## Sizing a resist / SiO₂ mask for deep silicon

### Problem

A silicon layer of thickness $h_2=$ 100 µm lies on a stop layer and is to be etched through. Its mask is SiO₂ of thickness $h_1$, which is itself patterned through resist of thickness $h_0$. The resist is stripped after the oxide etch and before the silicon etch.

The etch rates below are assumed values of a model process. The overetch $d_k$ is the extra etch time divided by the nominal time needed to clear layer $k$.

| Step $k$ | Layer opened | Its rate $r_k$ | Mask | Mask loss rate $m_k$ | Overetch $d_k$ |
|---|---|---|---|---|---|
| 1 | SiO₂ | 5 nm/s | resist | 2 nm/s | 0.2 |
| 2 | Si | 80 nm/s | SiO₂ | 0.4 nm/s | 0.1 |

Take all rates as constant in time and uniform over the wafer. Masks lose thickness from the top alone, the strip removes no oxide, and the oxide overetch removes no silicon. Facets are left out, so the results are minima before reserves for facets and nonuniformity.

Find:

1. the minimum oxide thickness;
2. the minimum resist thickness for that oxide;
3. the minimum resist thickness if the oxide is deposited 800 nm thick, and the oxide left after the silicon etch.

### Solution

**Formula.** Number the layers from the top, with resist as layer 0 and the deepest etched layer as layer $N$. Step $k$ opens layer $k$ through layer $k-1$ and lasts

$$t_k=(1+d_k)\frac{h_k}{r_k}.$$

In this time the mask loses $m_k t_k$. With the selectivity $S_k=r_k/m_k$, the opened layer's rate over that of the layer above it, the loss is

$$m_k t_k=\frac{1+d_k}{S_k}\,h_k .$$

Layer $k-1$ enters step $k$ at full thickness: no etch step precedes step 1, and for $k>1$ the layer's own mask covered it during the earlier etch steps. It lasts to the end of the step if

$$h_{k-1}\ge\frac{1+d_k}{S_k}\,h_k .$$

All factors are positive, so inserting these conditions into one another from $k=N$ up to $k=1$ gives

$$h_0\ge h_N\prod_{k=1}^{N}\frac{1+d_k}{S_k}.$$

Equality requires every intermediate layer to have its own minimum thickness. A thicker intermediate layer takes longer to open and raises the demand on the mask above it.

**Selectivities.** The rates give

- $S_1=$ (5 nm/s)/(2 nm/s) = 2.50 for SiO₂ to resist;
- $S_2=$ (80 nm/s)/(0.4 nm/s) = 200 for Si to SiO₂.

**1. Oxide.** The silicon step lasts $t_2=$ 1375 s, including overetch. The minimum oxide thickness is

$$h_{1,\min}=m_2t_2=\frac{1+d_2}{S_2}\,h_2,$$

which is (0.4 nm/s)(1375 s) = **550 nm**.

**2. Resist.** Opening this oxide takes $t_1=$ 132 s, including overetch. The resist loss is (2 nm/s)(132 s), so $h_{0,\min}=$ **264 nm**. The chain gives the same value directly:

$$h_{0,\min}=h_2\,\frac{1+d_1}{S_1}\,\frac{1+d_2}{S_2}.$$

**3. Thicker oxide.** The resist must now open the deposited thickness $h_1=$ 800 nm, so the condition for $k=1$ applies with this value:

$$h_0\ge\frac{1+d_1}{S_1}\,h_1 .$$

The minimum resist thickness is **384 nm**. The silicon step still consumes 550 nm of oxide, which leaves 800 nm − 550 nm = **250 nm**. The added oxide thus provides a reserve in the silicon step, and the resist must be 120 nm thicker to pattern it.

The plot below shows the minimum resist thickness and the oxide left after the silicon etch against the deposited oxide thickness, for 100 µm of silicon and the rates and overetches of the table. Both rise linearly from the minimum oxide thickness at the left edge, where no oxide is left. Each further nanometre of oxide adds a full nanometre to the reserve but only 0.48 nm to the resist.

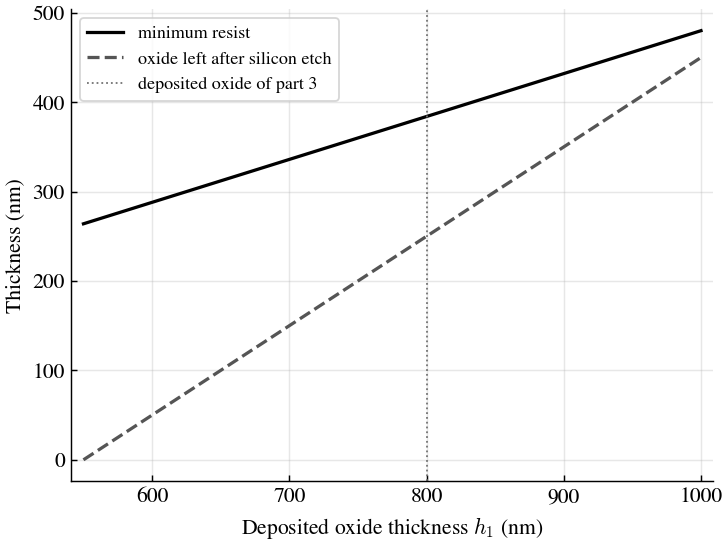

